# Generation–recombination noise in intrinsic and near-intrinsic semiconductors

When electrons and holes are created and destroyed in pairs, their numbers fluctuate together, and a current driven by a constant voltage fluctuates with them. The derivation below gives the variance of the carrier number, its relaxation time and the spectrum of the current noise. It then shows how a small net doping changes this noise.

## 1. Premises and conventions

A bar of volume $V$ and length $L$ contains $N$ conduction electrons and $P$ holes. These are total numbers, not densities.

1. **Fixed impurity charge.** The bar stays neutral and the charge of its impurities does not change. With $A$ the number of ionised acceptors minus the number of ionised donors,
$$P = N + A,\qquad A=\text{const}. \tag{1}$$
Any change therefore satisfies $\Delta N=\Delta P$.
2. **Pair events.** In a short time $dt$ one pair is generated with probability $g\,dt$ and one pair recombines with probability $r\,dt$, where
$$g=\text{const},\qquad r(N)=\rho N P=\rho N(N+A). \tag{2}$$
These probabilities depend on the present $N$ alone, and no other process changes $N$.
3. **Many carriers.** $N_0+P_0\gg 1$, where $N_0$ and $P_0$ are the steady values defined in Section 2.
4. **Drift current.** The voltage is constant, the field $E$ is uniform, and the mobilities $\mu_n$ and $\mu_p$ are constant. The current follows the carrier numbers without delay. The noise calculated is the part caused by fluctuations of $N$ and $P$.

Spectra are one-sided, for frequencies $f\ge 0$ with $\omega=2\pi f$. For a stationary quantity with autocorrelation $C(t)$, the Wiener–Khinchin theorem reads
$$S(f)=4\int_0^\infty C(t)\cos\omega t\;dt,\qquad \int_0^\infty S(f)\,df=C(0). \tag{3}$$

## 2. The steady state

Let $p(N)$ be the probability of finding $N$ electrons. Generation leads from $N$ to $N+1$, and recombination leads back. The net probability flow across this step is
$$J_N=g\,p(N)-r(N+1)\,p(N+1). \tag{4}$$

The probability of state $N$ changes at the rate $J_{N-1}-J_N$. In the steady state this rate vanishes, so $J_N$ has the same value at every step. No state lies below the lowest one, so the flow into the lowest state from below is zero. Hence every $J_N$ is zero:
$$g\,p(N)=r(N+1)\,p(N+1). \tag{5}$$

Equation (5) gives $p(N+1)/p(N)=g/r(N+1)$, which tends to zero at large $N$. All the averages used below therefore exist.

Sum (5) over $N$. The left side gives $g$. The right side gives $\langle r\rangle$, because the one missing term belongs to the lowest state, where $N$ or $P$ is zero and $r$ vanishes. Thus
$$\langle r\rangle=g. \tag{6}$$

The steady values $N_0$ and $P_0$ are defined by equal rates:
$$\rho N_0P_0=g,\qquad P_0=N_0+A. \tag{7}$$

## 3. The variance

Multiply (5) by $N+1$ and sum over $N$:
$$g\,(\langle N\rangle+1)=\langle N r(N)\rangle .$$
Subtract $\langle N\rangle\langle r\rangle=g\langle N\rangle$, which follows from (6):
$$\langle N r\rangle-\langle N\rangle\langle r\rangle=g. \tag{8}$$
The covariance of the carrier number and the recombination rate equals the generation rate. No approximation has entered so far.

Now write $N=N_0+\delta$. Since $P=P_0+\delta$,
$$r-g=\rho(N_0+\delta)(P_0+\delta)-\rho N_0P_0=\rho(N_0+P_0)\,\delta+\rho\,\delta^2. \tag{9}$$

Keep the linear term. The covariance in (8) then becomes $\rho(N_0+P_0)\langle\Delta N^2\rangle$, where $\Delta N=N-\langle N\rangle$. With $g=\rho N_0P_0$,
$$\boxed{\;\langle\Delta N^2\rangle=\frac{N_0P_0}{N_0+P_0}\;} \tag{10}$$

Two checks justify the linear step.

- **Size of the quadratic term.** Its ratio to the linear term in (9) is $\delta/(N_0+P_0)$. Because $4N_0P_0\le(N_0+P_0)^2$, equation (10) gives a standard deviation of at most $\tfrac12\sqrt{N_0+P_0}$. For a deviation of this size, the ratio is at most $1/(2\sqrt{N_0+P_0})$, which is small by premise 3.
- **Position of the mean.** Equations (6) and (9) give $(N_0+P_0)\langle\delta\rangle=-\langle\delta^2\rangle$. Inserting (10) for $\langle\delta^2\rangle$ gives $\langle\delta\rangle=-N_0P_0/(N_0+P_0)^2$ to leading order. Its magnitude is at most one quarter of a carrier. The mean can therefore be replaced by $N_0$ in the linear calculation.

For an intrinsic bar, $A=0$ and $N_0=P_0$, so
$$\langle\Delta N^2\rangle=\frac{N_0}{2}. \tag{11}$$
This is half the variance of a Poisson distribution with mean $N_0$. The reduction follows from the recombination law: one extra pair raises both factors of $NP$, so the restoring rate has twice the slope that it would have with $P$ held fixed.

## 4. The relaxation time

In a time $dt$ the number $N$ rises by one with probability $g\,dt$ and falls by one with probability $r\,dt$. Its average therefore obeys
$$\frac{d\langle N\rangle}{dt}=g-\langle r(N)\rangle. \tag{12}$$

This holds also for an average over those histories that start from one given value of $N$. Inserting the linear part of (9) gives
$$\frac{d\langle\delta\rangle}{dt}=-\frac{\langle\delta\rangle}{\tau},\qquad
\boxed{\;\frac1\tau=\rho(N_0+P_0)\;} \tag{13}$$

A deviation $\Delta N(0)$ therefore leads to the conditional average $\Delta N(0)\,e^{-t/\tau}$ at a later time $t$. Multiply this by $\Delta N(0)$ and average over the starting values:
$$C_N(t)=\langle\Delta N(0)\,\Delta N(t)\rangle=\langle\Delta N^2\rangle\,e^{-t/\tau},\qquad t\ge0. \tag{14}$$

## 5. The number spectrum

Equation (3) needs the integral
$$\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\operatorname{Re}\frac{1}{1/\tau-i\omega}=\frac{\tau}{1+\omega^2\tau^2}.$$
Hence
$$S_N(f)=\frac{4\langle\Delta N^2\rangle\,\tau}{1+\omega^2\tau^2}. \tag{15}$$
The spectrum is flat for $\omega\tau\ll1$ and falls to half its plateau at the corner frequency $f_c=1/(2\pi\tau)$.

## 6. From carrier number to current

Let $q$ be the elementary charge and $a$ the cross-section of the bar, so that $V=aL$. The drift current is the conductivity times $E$ times $a$, with densities $N/(aL)$ and $P/(aL)$:
$$I=\frac{qE}{L}\,(\mu_nN+\mu_pP). \tag{16}$$

Since $\Delta P=\Delta N$, the current changes by $\Delta I=(qE/L)(\mu_n+\mu_p)\Delta N$. The electron and hole contributions add, because the two carriers have opposite charges and drift in opposite directions. Divide by the steady current and set $b=\mu_n/\mu_p$:
$$\frac{\Delta I}{I}=\frac{b+1}{bN_0+P_0}\,\Delta N. \tag{17}$$

A constant factor in a fluctuation enters its spectrum squared. From (10), (15) and (17),
$$\boxed{\;\frac{S_I(f)}{I^2}=\frac{4(b+1)^2N_0P_0\,\tau}{(bN_0+P_0)^2\,(N_0+P_0)\,(1+\omega^2\tau^2)}\;} \tag{18}$$

For the intrinsic bar the mobility ratio cancels:
$$\frac{S_I(f)}{I^2}=\frac{2\tau}{N_0}\,\frac{1}{1+\omega^2\tau^2}. \tag{19}$$
With $\tau=1/(2\rho N_0)$, the low-frequency plateau is $1/(\rho N_0^2)=1/g$. The relative noise plateau of an intrinsic bar is the reciprocal of the total pair generation rate.

## 7. Near-intrinsic bars at low frequency

Compare bars that have the same $V$, $g$, $\rho$ and $b$ but different net doping $A$. By (7) they share the product $N_0P_0=N_i^2$, where $N_i$ is the electron number of the intrinsic bar. Let $u=N_0/P_0$. Then
$$N_0=N_i\sqrt u,\qquad P_0=\frac{N_i}{\sqrt u}. \tag{20}$$
Values $u<1$ describe p-type bars, and $u>1$ describes n-type bars.

The relaxation time also depends on doping, so $\tau$ must be replaced by (13) before bars are compared. At $\omega\tau\ll1$, equation (18) becomes
$$\frac{S_I(0)}{I^2}=\frac{4(b+1)^2N_0P_0}{\rho\,[(bN_0+P_0)(N_0+P_0)]^2}.$$
The product in the square bracket is
$$bN_0^2+(b+1)N_0P_0+P_0^2=N_i^2\left(bu+b+1+\frac1u\right).$$
With $g=\rho N_i^2$,
$$\frac{S_I(0)}{I^2}=\frac1g\left[\frac{2(b+1)}{bu+b+1+1/u}\right]^2. \tag{21}$$

The noise is largest where $bu+1/u$ is smallest. The inequality between arithmetic and geometric means gives $bu+1/u\ge2\sqrt b$, with equality at $bu=1/u$. The maximum thus lies at
$$u=\frac1{\sqrt b},\qquad \frac{S_I(0)}{I^2}\bigg|_{\max}=\frac1g\left[\frac{2(b+1)}{(\sqrt b+1)^2}\right]^2. \tag{22}$$

For $b>1$ this is a p-type bar. Its net acceptor number follows from (20):
$$A=P_0-N_0=N_i\,(b^{1/4}-b^{-1/4}). \tag{23}$$

The plateau equals its intrinsic value $1/g$ when $bu+1/u=b+1$. Multiplication by $u$ gives $(bu-1)(u-1)=0$, with the roots $u=1$ and $u=1/b$. Between these roots the noise lies above the intrinsic value. At $u=1/b$ one has $bN_0=P_0$, so electrons and holes carry equal currents.

## 8. Near-intrinsic bars at high frequency

For $\omega\tau\gg1$, replace $1+\omega^2\tau^2$ by $\omega^2\tau^2$ in (18) and use (13):
$$\frac{S_I(f)}{I^2}\simeq\frac{4(b+1)^2\rho N_0P_0}{\omega^2(bN_0+P_0)^2}
=\frac{4\rho}{\omega^2}\left[\frac{b+1}{b\sqrt u+1/\sqrt u}\right]^2. \tag{24}$$

Now $b\sqrt u+1/\sqrt u\ge2\sqrt b$, with equality at $u=1/b$. The high-frequency maximum therefore lies where electrons and holes carry equal currents. Relative to the intrinsic bar at the same frequency, the noise there is larger by the factor
$$\frac{(b+1)^2}{4b}. \tag{25}$$
The doping with the largest noise thus depends on the frequency: $u=1/\sqrt b$ on the plateau and $u=1/b$ far above the corner.

## 9. Numerical illustration: a narrow-gap model bar

A model narrow-gap semiconductor stands in for InSb at 300 K. Its parameters are assumed: a mobility ratio $b=$ 80, an intrinsic density $n_i=$ 2 × 10¹⁶ cm⁻³ and a pair recombination coefficient $B=\rho V=$ 5 × 10⁻¹¹ cm³/s. The results belong to this model and are not data of InSb.

The bar has a volume of 10⁻¹⁰ cm³. It follows that

- $N_i=n_iV=$ 2.00 × 10⁶,
- $\rho=B/V=$ 0.500 s⁻¹,
- $g=\rho N_i^2=$ 2.00 × 10¹² s⁻¹.

Four bars with different net doping are compared. Equation (20) gives their carrier densities, (10) the variance and (13) the relaxation time.

| $u=N_0/P_0$ | $N_0/V$ (cm⁻³) | $P_0/V$ (cm⁻³) | $\langle\Delta N^2\rangle$ | $\tau$ (s) | $f_c$ (Hz) |
|---|---|---|---|---|---|
| $1/b$ | 2.24 × 10¹⁵ | 1.79 × 10¹⁷ | 2.21 × 10⁵ | 1.10 × 10⁻⁷ | 1.44 × 10⁶ |
| $1/\sqrt b$ | 6.69 × 10¹⁵ | 5.98 × 10¹⁶ | 6.01 × 10⁵ | 3.01 × 10⁻⁷ | 5.29 × 10⁵ |
| $1$ | 2.00 × 10¹⁶ | 2.00 × 10¹⁶ | 1.00 × 10⁶ | 5.00 × 10⁻⁷ | 3.18 × 10⁵ |
| $\sqrt b$ | 5.98 × 10¹⁶ | 6.69 × 10¹⁵ | 6.01 × 10⁵ | 3.01 × 10⁻⁷ | 5.29 × 10⁵ |

Equation (18) then gives the relative current noise on the plateau and at $f_h=$ 10⁸ Hz:

| $u=N_0/P_0$ | $S_I(0)/I^2$ (Hz⁻¹) | $S_I(f_h)/I^2$ (Hz⁻¹) |
|---|---|---|
| $1/b$ | 5.00 × 10⁻¹³ | 1.04 × 10⁻¹⁶ |
| $1/\sqrt b$ | 1.34 × 10⁻¹² | 3.76 × 10⁻¹⁷ |
| $1$ | 5.00 × 10⁻¹³ | 5.07 × 10⁻¹⁸ |
| $\sqrt b$ | 2.07 × 10⁻¹⁴ | 5.79 × 10⁻¹⁹ |

The intrinsic plateau equals $1/g$, as derived in Section 6. A net acceptor density of 5.31 × 10¹⁶ cm⁻³ brings the bar to the low-frequency maximum, where the plateau is 2.68 times the intrinsic one. The n-type bar with the two carrier densities interchanged has the same variance and the same relaxation time, but its plateau is 0.0414 times the intrinsic one. The difference comes from the factor $(bN_0+P_0)^2$: the same number fluctuation is divided by a much larger steady current when the mobile electrons are the majority.

At $u=1/b$ the plateau returns to the intrinsic value. At $f_h$, however, this bar has 20.5 times the noise of the intrinsic bar, in agreement with (25).

The shift of the noise maximum from $u=1/\sqrt b$ on the plateau to $u=1/b$ far above the corner, derived in Sections 7 and 8, is plotted for $b=$ 80 and fixed $V$, $g$ and $\rho$. The curves are (21) and (24), each divided by its value for the intrinsic bar, $u=1$. At $u=1/b$ the high-frequency curve has its peak, while the plateau curve just crosses the intrinsic value.

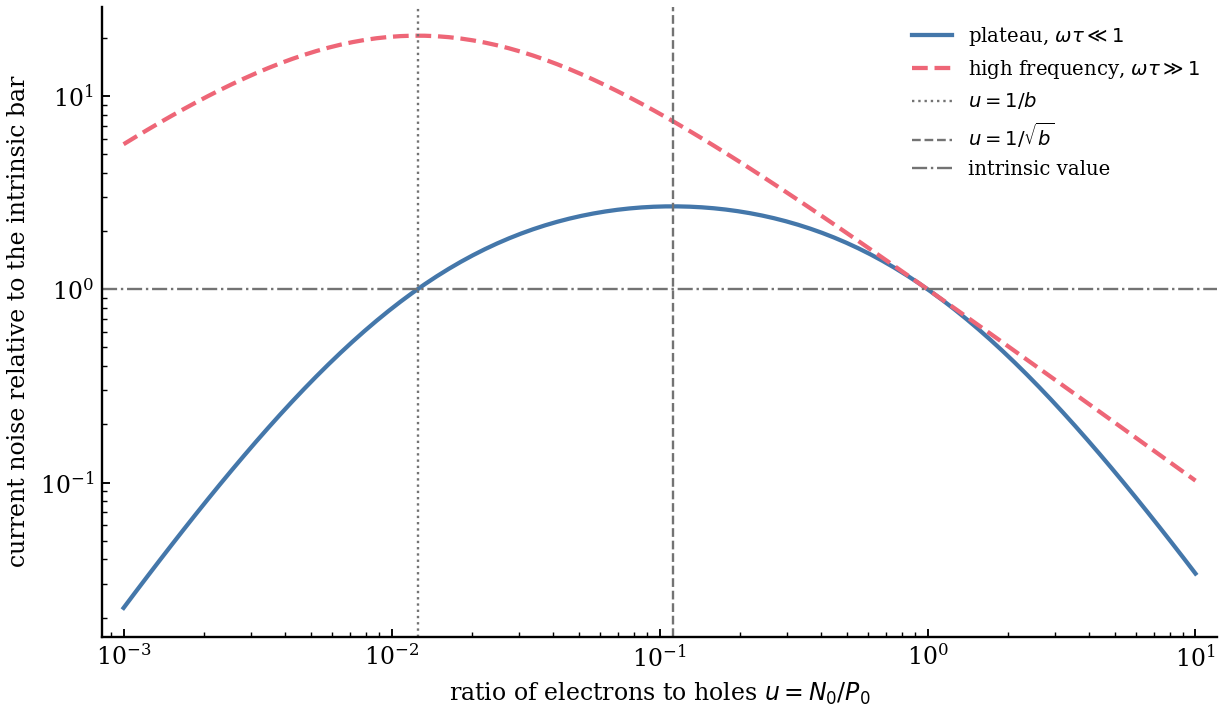

